\section*{Question: full-trap ceiling of the memory window}

A planar charge-trap cell consists, in order, of a gate, a blocking layer (thickness $t_b$, permittivity $\varepsilon_b$), a trapping layer ($t_t$, $\varepsilon_t$), a tunnel layer ($t_o$, $\varepsilon_o$) and a semiconductor channel. The trapping layer contains traps of uniform density $N_t$ per volume, and each trap holds at most one electron. The memory window $W$ is the threshold voltage of the programmed state minus that of the erased state, both measured at the gate.

\begin{enumerate}
\item[(a)] Express $W$ through the trap occupancies of the two states. \hfill [7 marks]
\item[(b)] Find the largest possible window and the states that reach it. \hfill [4 marks]
\item[(c)] Confirm the ceiling from the field profile of the completely filled layer. \hfill [3 marks]
\item[(d)] Determine how the ceiling depends on $t_t$ when $N_t$, $t_b$ and the permittivities are fixed. \hfill [3 marks]
\item[(e)] Evaluate the ceiling for a model stack with 8 nm of HfO$_2$ as trapping layer under 10 nm of Al$_2$O$_3$ as blocking layer. The assumed relative permittivities are 20 for the trapping layer and 9 for the blocking layer, and the assumed trap density is 0.02 nm$^{-3}$. \hfill [3 marks]
\end{enumerate}

\section*{Premises and conventions}

SI units are used, $q>0$ is the elementary charge, and every $\varepsilon$ is an absolute permittivity, that is, the relative permittivity times $\varepsilon_0$. The coordinate $x$ runs from the gate ($x=0$) to the semiconductor surface ($x=L=t_b+t_t+t_o$). The electric field $E$ and the displacement $D=\varepsilon E$ count as positive when they point from gate to semiconductor. The symbol $\Delta$ denotes the programmed value minus the erased value, each taken at the threshold of its own state.

\begin{enumerate}
\item The layers are planar and injection is uniform over the gate area, so all quantities depend on $x$ alone.
\item The dielectrics are linear, and their permittivities are the same in both states.
\item Capture of one electron changes the charge of a trap by $-q$. The charge of the empty trap may be zero or not, since it cancels in the difference between the states.
\item All other charges in the insulators and at their interfaces are the same at both thresholds, and so is the contact potential $\Phi$ between gate and semiconductor.
\item Threshold is defined by a fixed surface potential $\psi_T$ of the semiconductor, at which the semiconductor holds a fixed charge $Q_s$ per area.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Window for arbitrary occupancies}

\textbf{Step 1: voltage balance.} The gate voltage at threshold is the sum of the contact potential, the surface potential and the voltage across the insulators. Since $E=-d\varphi/dx$, where $\varphi$ is the electrostatic potential, the last part is $\varphi(0)-\varphi(L)=\int_0^L E\,dx$, and
\begin{equation}
V_T=\Phi+\psi_T+\int_0^L \frac{D(x)}{\varepsilon(x)}\,dx .
\label{eq:balance}
\end{equation}
By premises 2, 4 and 5, $\Phi$, $\psi_T$ and $\varepsilon(x)$ are common to both states. Subtraction leaves
\begin{equation}
W=\Delta V_T=\int_0^L \frac{\Delta D(x)}{\varepsilon(x)}\,dx .
\label{eq:difference}
\end{equation}

\textbf{Step 2: boundary condition at the channel.} The field vanishes deep in the semiconductor. Gauss's law therefore fixes the displacement just inside the semiconductor at $-Q_s$. Any sheet charge at the interface is the same in both states, so the displacement on the insulator side is also the same:
\begin{equation}
\Delta D(L)=0 .
\label{eq:boundary}
\end{equation}

\textbf{Step 3: displacement in each layer.} Let $y=x-t_b$ be the depth in the trapping layer, measured from the blocking layer. Let $f_P(y)$ and $f_E(y)$ be the fractions of traps occupied in the programmed and the erased state, both between 0 and 1, and define
\begin{equation}
g(y)=f_P(y)-f_E(y),\qquad -1\le g(y)\le 1 .
\label{eq:g}
\end{equation}
By premise 3 the charge density differs between the states by $\Delta\rho=-qN_t\,g(y)$ in the trapping layer, and by premise 4 it does not differ elsewhere. Gauss's law, $d(\Delta D)/dx=\Delta\rho$, is integrated from the channel towards the gate, starting from \eqref{eq:boundary}. The result is
\begin{equation}
\Delta D=
\begin{cases}
0 & \text{in the tunnel layer},\\[3pt]
\displaystyle qN_t\int_y^{t_t} g(y')\,dy' & \text{in the trapping layer},\\[8pt]
\displaystyle qN_t\int_0^{t_t} g(y')\,dy' & \text{in the blocking layer}.
\end{cases}
\label{eq:D}
\end{equation}
The sign is positive for added electrons: the gate must carry extra positive charge to balance them, because the charge in the semiconductor is fixed.

\textbf{Step 4: voltage.} Insertion of \eqref{eq:D} into \eqref{eq:difference} gives
\begin{equation}
W=\frac{qN_t t_b}{\varepsilon_b}\int_0^{t_t} g(y')\,dy'
+\frac{qN_t}{\varepsilon_t}\int_0^{t_t}\!dy\int_y^{t_t} g(y')\,dy' .
\label{eq:double}
\end{equation}
The double integral covers the triangle $0\le y\le y'\le t_t$. Since $g$ is bounded, the order of integration may be exchanged:
\begin{equation}
\int_0^{t_t}\!dy\int_y^{t_t} g(y')\,dy'
=\int_0^{t_t} g(y')\left(\int_0^{y'}dy\right)dy'
=\int_0^{t_t} y'\,g(y')\,dy' .
\label{eq:exchange}
\end{equation}
With the integration variable renamed $y$, the two terms combine to
\begin{equation}
W=qN_t\int_0^{t_t} g(y)\,w(y)\,dy,\qquad
w(y)=\frac{t_b}{\varepsilon_b}+\frac{y}{\varepsilon_t} .
\label{eq:window}
\end{equation}
The weight $w(y)$ is the inverse capacitance per area between the gate and a plane at depth $y$. An electron near the tunnel layer thus shifts the threshold more than one near the blocking layer. The thickness $t_o$ drops out because the field in the tunnel layer is the same at both thresholds.

\subsection*{(b) The ceiling}

Define $W_{\max}$ as the value of \eqref{eq:window} for $g=1$ throughout the layer:
\begin{equation}
W_{\max}=qN_t\int_0^{t_t}\left(\frac{t_b}{\varepsilon_b}+\frac{y}{\varepsilon_t}\right)dy
=qN_t\left(\frac{t_b t_t}{\varepsilon_b}+\frac{t_t^2}{2\varepsilon_t}\right).
\label{eq:integral}
\end{equation}
For any other pair of states, subtraction of \eqref{eq:window} gives
\begin{equation}
W_{\max}-W=qN_t\int_0^{t_t}\bigl[1-g(y)\bigr]\,w(y)\,dy\;\ge 0 ,
\label{eq:deficit}
\end{equation}
because $1-g\ge 0$ by \eqref{eq:g} and $w>0$. Hence
\begin{equation}
\boxed{\,W\le W_{\max}=qN_t t_t\left(\frac{t_b}{\varepsilon_b}+\frac{t_t}{2\varepsilon_t}\right)}
\label{eq:ceiling}
\end{equation}

Equality in \eqref{eq:deficit} requires $g=1$ at almost every depth. Since both occupancies lie between 0 and 1, this means $f_P=1$ and $f_E=0$: every trap is full after programming and empty after erasing. If a fraction $\theta$ of the traps remains occupied after erasing, uniformly in depth, then $g=1-\theta$ for a full programmed state, and the window falls to $(1-\theta)W_{\max}$.

The factor $1/2$ expresses the mean depth of the charge. The full layer holds $N_t t_t$ electrons per area at the mean depth $t_t/2$. Since $w$ is linear in $y$, the shift equals that of a single sheet with the same charge at this mean depth.

\subsection*{(c) Confirmation from the field profile}

For a full programmed and an empty erased state, $g=1$, and \eqref{eq:D} gives the field differences directly:
\begin{equation}
\Delta E_b=\frac{qN_t t_t}{\varepsilon_b},\qquad
\Delta E_t(y)=\frac{qN_t\,(t_t-y)}{\varepsilon_t},\qquad
\Delta E_o=0 .
\label{eq:fields}
\end{equation}
The field difference is constant in the blocking layer. In the trapping layer it falls linearly to zero at the tunnel layer. The corresponding voltages are the area of a rectangle and the area of a triangle:
\begin{equation}
W_b=\Delta E_b\,t_b=\frac{qN_t t_t t_b}{\varepsilon_b},\qquad
W_t=\int_0^{t_t}\Delta E_t(y)\,dy=\frac{qN_t t_t^2}{2\varepsilon_t} .
\label{eq:parts}
\end{equation}
Their sum is the ceiling \eqref{eq:ceiling}. This route integrates the field over position and needs no exchange of integrals.

\subsection*{(d) Dependence on the trapping-layer thickness}

The two parts in \eqref{eq:parts} have the ratio
\begin{equation}
r=\frac{W_t}{W_b}=\frac{t_t}{t^*},\qquad
t^*=\frac{2\varepsilon_t t_b}{\varepsilon_b} ,
\label{eq:crossover}
\end{equation}
so the ceiling can be written as
\begin{equation}
W_{\max}=\frac{qN_t t_b}{\varepsilon_b}\,t_t\left(1+\frac{t_t}{t^*}\right).
\label{eq:scaled}
\end{equation}
The leading terms in the two limits are
\begin{equation}
W_{\max}\simeq\frac{qN_t t_b}{\varepsilon_b}\,t_t\quad(t_t\ll t^*),\qquad
W_{\max}\simeq\frac{qN_t}{2\varepsilon_t}\,t_t^2\quad(t_t\gg t^*) .
\label{eq:limits}
\end{equation}
The ceiling is linear in thickness for thin layers and quadratic for thick ones, with $t^*$ as the scale that separates the two. The local exponent follows by differentiation of the logarithm of \eqref{eq:scaled}:
\begin{equation}
p=\frac{d\ln W_{\max}}{d\ln t_t}=1+\frac{r}{1+r}=\frac{1+2r}{1+r} .
\label{eq:exponent}
\end{equation}
It rises steadily from 1 to 2 and equals $3/2$ at $t_t=t^*$, where both parts of the voltage are equal.

The full ceiling \eqref{eq:scaled} is compared with its linear and quadratic limits \eqref{eq:limits} as the thickness $t_t$ varies, with the blocking layer held at 10 nm, the assumed relative permittivities at 20 (trapping layer) and 9 (blocking layer), and the assumed trap density at 0.02 nm$^{-3}$. The two limits cross at $t^*=44.4$ nm, where the full ceiling is twice as high as either of them. It approaches the linear limit towards thin layers and the quadratic one towards thick layers.

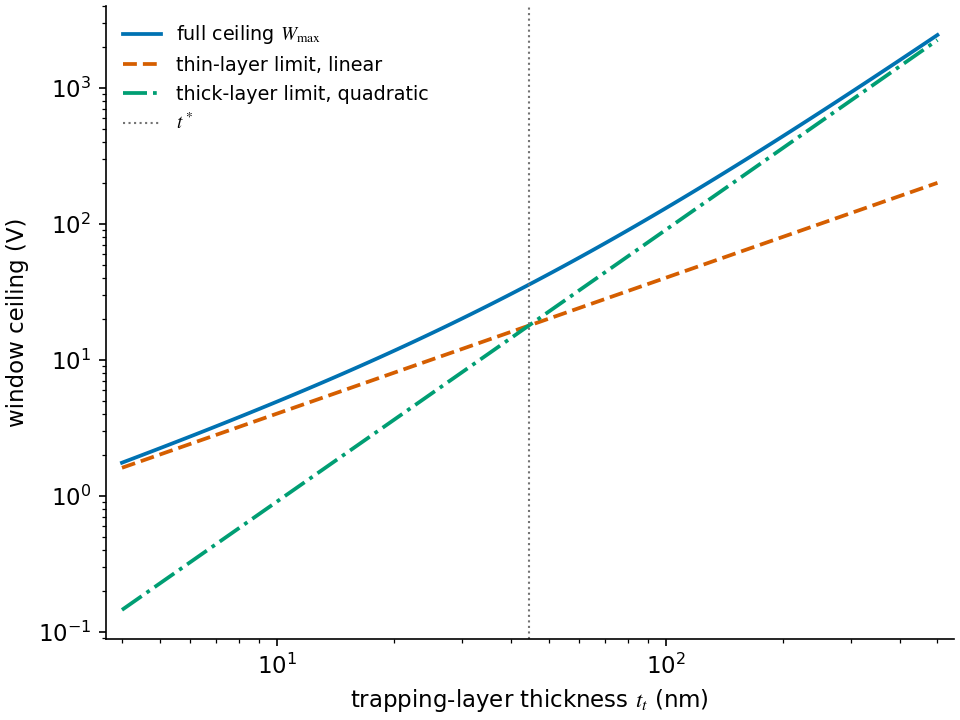

\subsection*{(e) Numerical illustration}

The full trapping layer holds
\begin{equation}
N_t t_t=0.160\ \text{nm}^{-2}
\end{equation}
electrons per area. With the assumed permittivities and trap density, \eqref{eq:parts} gives
\begin{equation}
W_b=3.22\ \text{V},\qquad W_t=0.579\ \text{V},
\end{equation}
and the ceiling of the memory window is
\begin{equation}
W_{\max}=W_b+W_t=3.80\ \text{V}.
\end{equation}
The separating thickness is $t^*=44.4$ nm. The trapping layer of 8 nm is thinner than this, so the blocking-layer part is the larger one. The trapping-layer part contributes 15.3 \% of the ceiling, and the local exponent is $p=1.15$. These values belong to the model stack with its assumed parameters. Within that model, no choice of programming and erasing pulses can give a window above 3.80 V, since pulses change the occupancies alone and \eqref{eq:ceiling} holds for all occupancies.